# Elastic correction of a defect energy: comments on the constant dipole

**The result.** A periodic cell of volume $V$ holds one defect with elastic dipole $P$. Its energy at the fixed shape of the unstrained host exceeds its energy at zero mean stress by

$$\Delta=\frac{P:S:P}{2V},\qquad \Delta=\frac{p^2}{2BV}\quad\text{for } P=p\,I \text{ in a cubic crystal.}$$

Here $S$ is the host compliance, $B$ the host bulk modulus and $I$ the unit tensor. Both energies are static, the atoms are relaxed in both, and the external pressure is zero. Both belong to the same periodic cell, so $\Delta$ compares two conditions on that cell and not a periodic defect with an isolated one. The assumption examined below is that $P$ keeps its value while the cell strains.

**On "$P=p\,I$".** Take substitutional boron in a neutral cubic silicon cell of 64 atoms, and let the relaxed atoms keep the tetrahedral symmetry of the site. A symmetric second-rank tensor that is invariant under the tetrahedral group is a multiple of $I$. One number $p$ then describes the dipole, and the cell relaxes by a change of volume without a change of shape.

**On the step from $S$ to $B$.** An isotropic stress $\sigma I$ produces three equal normal strains $(S_{11}+2S_{12})\sigma$. Hence

$$I:S:I=3(S_{11}+2S_{12})=\frac{3}{C_{11}+2C_{12}}=\frac1B .$$

The factor 3 of the trace cancels the 3 in $B=(C_{11}+2C_{12})/3$, which leaves $p^2/(2BV)$ with no further factor.

## Where the assumption enters

**On "the energy of the cell".** Let $V'$ be the strained volume and $\theta=(V'-V)/V$. Split the energy of the defect cell into that of a perfect host cell at the same $\theta$ and a remainder:

$$E(\theta)=E_{\rm host}(\theta)+D(\theta).$$

This defines $D$ and assumes nothing. The host is unstressed at $\theta=0$, so its energy starts with $\tfrac12BV\theta^2$. The dipole is the slope $p=-D'(0)$. A positive $p$ makes the cell expand, a negative one makes it contract.

**On the silent step.** The usual derivation now writes $D(\theta)=D(0)-p\theta$. This is the assumption: $D$ is taken as a straight line, so that the defect pushes on the cell equally hard at every strain. With a harmonic host,

$$E(\theta)=E(0)-p\theta+\tfrac12BV\theta^2 .$$

Zero mean stress means $E'(\theta)=0$, hence $\theta_0=p/(BV)$. Insertion gives $E(0)-E(\theta_0)=p^2/(2BV)$. The factor ½ arises because the elastic energy spent, $\tfrac12BV\theta_0^2$, takes back half of the gain $p\theta_0$.

**On what a straight line implies.** If $D''=0$, the defect cell has the same second derivative $BV$ as the perfect cell. A constant dipole and an unchanged bulk stiffness are therefore one assumption, stated twice.

## The first correction

**On dropping it.** Let the dipole vary linearly with strain:

$$-D'(\theta)=p+a\theta,\qquad D(\theta)=D(0)-p\theta-\tfrac12a\theta^2 .$$

The coefficient $a$ is an energy. The second derivative of the cell energy becomes $BV-a$, so a positive $a$ softens the cell and a negative one stiffens it. For $a<BV$ the energy has a minimum at

$$\theta_*=\frac{p}{BV-a},\qquad \Delta=\frac{p^2}{2(BV-a)} .$$

Expansion in $a/(BV)$ gives

$$\Delta=\frac{p^2}{2BV}+\frac{a\,p^2}{2(BV)^2}+\dots$$

The first correction is $\delta_a=\tfrac12a\theta_0^2$. Relative to the leading term it is $a/(BV)$, which does not contain $p$. At given $p$ and $a$ the leading term falls as $1/V$ and the correction as $1/V^2$.

**On the tensor form.** For a general dipole and small strain $\varepsilon$, replace $P$ by $P+A:\varepsilon$, where $A$ has the symmetries of a stiffness tensor. The quadratic form is then $VC-A$ in place of $VC$. If it is positive definite,

$$\Delta=\tfrac12P:(VC-A)^{-1}:P=\frac{P:S:P}{2V}+\frac{P:S:A:S:P}{2V^2}+\dots$$

The second term has a plus sign because the inverse of $VC-A$ grows when $A$ softens the cell.

## How large it is for the boron cell

**On the inputs.** The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $B=$ 97.8 GPa. The other inputs are assumed model parameters: a cell edge of 10.9 Å, a dipole $p=$ −10 eV and a strain coefficient $a=$ 20 eV. The energies below are thus those of a model of the boron cell.

**On the size.** The stiffness energy is $BV=$ 791 eV.

| Quantity | Value |
|---|---|
| strain with constant dipole, $\theta_0$ | −1.26 % |
| leading term, $p^2/(2BV)$ | 63.2 meV |
| first correction, $\delta_a$ | 1.60 meV |
| ratio, $a/(BV)$ | 2.53 % |
| all higher orders in $a$ | 0.041 meV |

In this model the constant dipole misses 1.60 meV at first order. With the opposite sign of $a$ the correction keeps its size and changes sign.

**On the assumed $a$.** One atom's share of the stiffness energy is $BV/N=$ 12.4 eV, where $N=$ 64. The chosen $a$ thus removes the stiffness share of 1.62 atoms. Since $\delta_a$ is linear in $a$, another value is inserted by proportion: each eV of $a$ contributes 0.080 meV. For the correction to reach one tenth of the leading term, $a$ would have to be 79.1 eV.

## Obtaining the coefficient

**On reading $a$ from pressures.** The pressure of a cell is $\Pi=-dE/dV'=-E'(\theta)/V$. Subtracting the perfect cell at the same $\theta$ leaves

$$V\,[\Pi_{\rm defect}(\theta)-\Pi_{\rm host}(\theta)]=p+a\theta .$$

At $\theta=0$ this yields $p$; the model cell has a residual pressure of −1.24 GPa there, the minus sign denoting tension. Two further runs at $\pm\theta$ yield $a$ as a central difference. A term of $D'$ proportional to $\theta^2$ is even and drops out. With $\theta=\pm$ 0.01, the two pressure differences lie 49.5 MPa apart in the model. An error of that size in their separation is as large as the signal.

**On relaxing the atoms.** Let $u$ be an internal coordinate that scales with the cell and is zero in the relaxed cell at $\theta=0$. Write the energy before relaxation as $F(\theta,u)$. There $F_u=0$, so relaxation leaves the slope, and hence $p$, unchanged. The curvature does change. To lowest order $u=-F_{\theta u}\theta/F_{uu}$, and

$$E''(0)=F_{\theta\theta}-\frac{F_{\theta u}^2}{F_{uu}},\qquad a=a_{\rm clamped}+\frac{F_{\theta u}^2}{F_{uu}},$$

with $a_{\rm clamped}=BV-F_{\theta\theta}$ and $F_{uu}>0$. Clamped scaled positions give the right $p$, but too small an $a$ whenever $F_{\theta u}\neq0$. In the perfect diamond lattice the tetrahedral site symmetry makes the forces vanish at scaled positions, so $BV$ needs no such term.

**On avoiding $a$ altogether.** The two expressions for $\theta_*$ and $\Delta$ combine to

$$\Delta=\tfrac12\,p\,\theta_*=\tfrac12\,\Pi_0\,\Delta V ,$$

where $\Pi_0=p/V$ is the residual pressure of the fixed cell and $\Delta V=V\theta_*$ the volume change on relaxation. For a harmonic host this holds at every $a<BV$: the pressure falls linearly to zero, and the energy released is the area of a triangle. Neither $B$ nor $a$ has to be known. In the model $\Delta V=$ −16.8 Å$^3$ and $\Delta=$ 64.9 meV.

**On a dipole taken from the relaxed volume.** If $BV\theta_*$ is used as the dipole, its value is $p/(1-a/BV)$. Squaring it in the constant-dipole formula gives

$$\frac{(BV\theta_*)^2}{2BV}=\frac{p^2}{2BV}\left(1+\frac{2a}{BV}+\dots\right).$$

This counts the first correction twice, whereas the dipole of the fixed cell omits it. The model gives 66.5 meV by the first route and 63.2 meV by the second, on either side of 64.9 meV.

The strain coefficient $a$ is varied in the plot, with $p=$ −10 eV, $BV=$ 791 eV and a harmonic host held fixed. The two constant-dipole estimates meet the result for a strain-dependent dipole at $a=0$ and enclose it on both sides. The estimate from the relaxed volume is too high for positive $a$ and too low for negative $a$, while that from the fixed cell errs the other way.

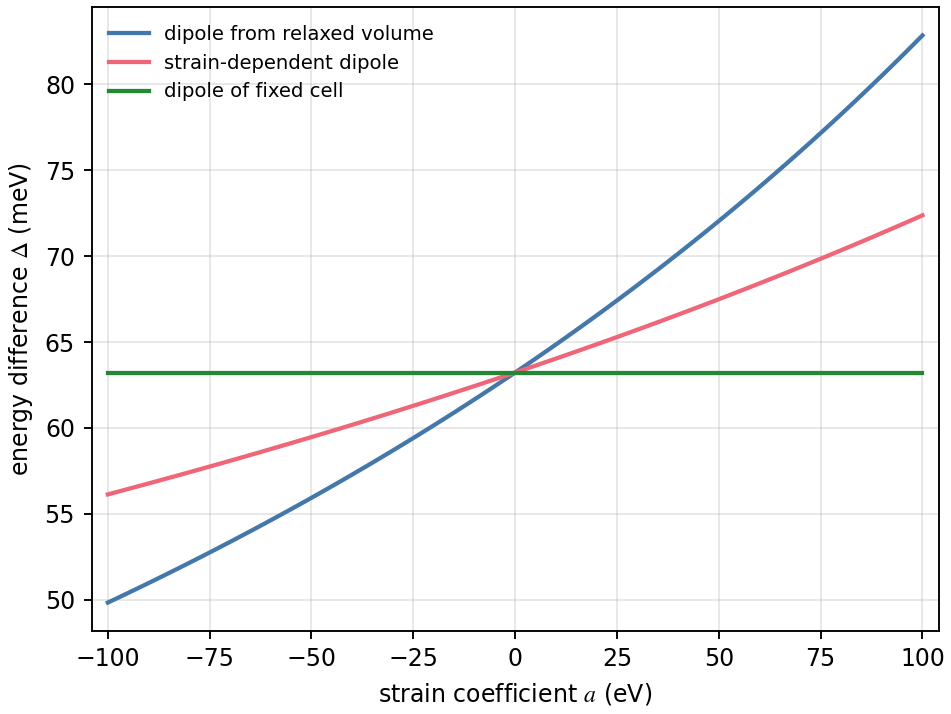

## What shares the order $1/V^2$

**On the harmonic host.** The correction above kept the host harmonic. Its cubic term must be checked, because it carries a factor $V$ that the defect term lacks. From $B=V'\,d^2E_{\rm host}/dV'^2$ and $B'=dB/d\Pi$, both at zero pressure,

$$E_{\rm host}=\tfrac12BV\theta^2-\tfrac16(1+B')BV\theta^3+\dots$$

At $\theta_0\propto1/V$ the cubic term scales as $V\cdot V^{-3}=V^{-2}$, the order of $\delta_a$. To first order a perturbation shifts the minimum energy by its value at the unperturbed minimum, so $\Delta$ gains

$$\delta_h=\frac{(1+B')\,p^3}{6(BV)^2}.$$

The cubic term of $D$ has no factor $V$ and enters at $1/V^3$. With an assumed $B'=$ 4, the model gives $\delta_h=$ −1.33 meV. It opposes $\delta_a$, and the two add up to 0.27 meV. With the opposite sign of $a$ they reinforce each other, and the sum is −2.93 meV. A complete $1/V^2$ correction therefore needs both terms.

**On the triangle rule with this host.** The pressure curve is now bent. With $\theta_*$ the strain at the new minimum, integration of the pressure gives

$$\Delta-\tfrac12p\,\theta_*=-\tfrac1{12}(1+B')BV\theta_*^3 ,$$

which does not contain $a$ explicitly. In the model the triangle falls short by 0.65 meV.

**On the word "strain".** At this order a value of $a$ has no meaning without its strain measure. Let another measure $s$ obey $\theta=s+ms^2+\dots$. The term $-p\theta$ then supplies $-pms^2$, so that

$$a_s=a+2mp .$$

The trace of the linear strain has $m=1/3$, since $\theta=(1+s/3)^3-1$. The logarithmic volume strain has $m=1/2$, since $\theta=e^s-1$. The model's $a=$ 20 eV becomes 13.3 eV in the first measure and 10 eV in the second. The host's cubic coefficient changes by $mBV$ at the same time. At $s=p/(BV)$ the two changes contribute $-mp^3/(BV)^2$ and $+mp^3/(BV)^2$ to the energy and cancel. The sum $\delta_a+\delta_h$ is independent of the measure, while the split between them is not. The tensor $A$ above refers to the linear strain, so its isotropic part is $a_s$ with $m=1/3$.

## Consequences for a simulation

**On enlarging the cell.** Keep $p$, $a$ and $B'$ at their model values and scale the volume with the number of atoms:

| Atoms | $p^2/(2BV)$ in meV | $\delta_a$ in meV | $\delta_h$ in meV |
|---|---|---|---|
| 64 | 63.2 | 1.60 | −1.33 |
| 216 | 18.7 | 0.140 | −0.117 |
| 512 | 7.90 | 0.0250 | −0.0208 |

Doubling the edge divides the leading term by 8 and each correction by 64.

**On passing the energy to kinetic Monte Carlo.** Suppose a model weights the boron configuration by $\exp(-E/k_BT)$. Replacing the fixed-cell energy by the zero-stress energy multiplies that weight by $\exp(\Delta/k_BT)$. At 1300 K the leading term contributes a factor of 1.76. The strain dependence of the dipole changes the weight by a further 1.4 %, and $\delta_h$ changes it by −1.2 %. For a ratio of two configurations in equal cells, the difference of their $\Delta$ values enters. If both have the same $p$, the leading terms cancel and the first correction is $(a_1-a_2)\,p^2/[2(BV)^2]$: the strain dependence of the dipole then supplies the first surviving term.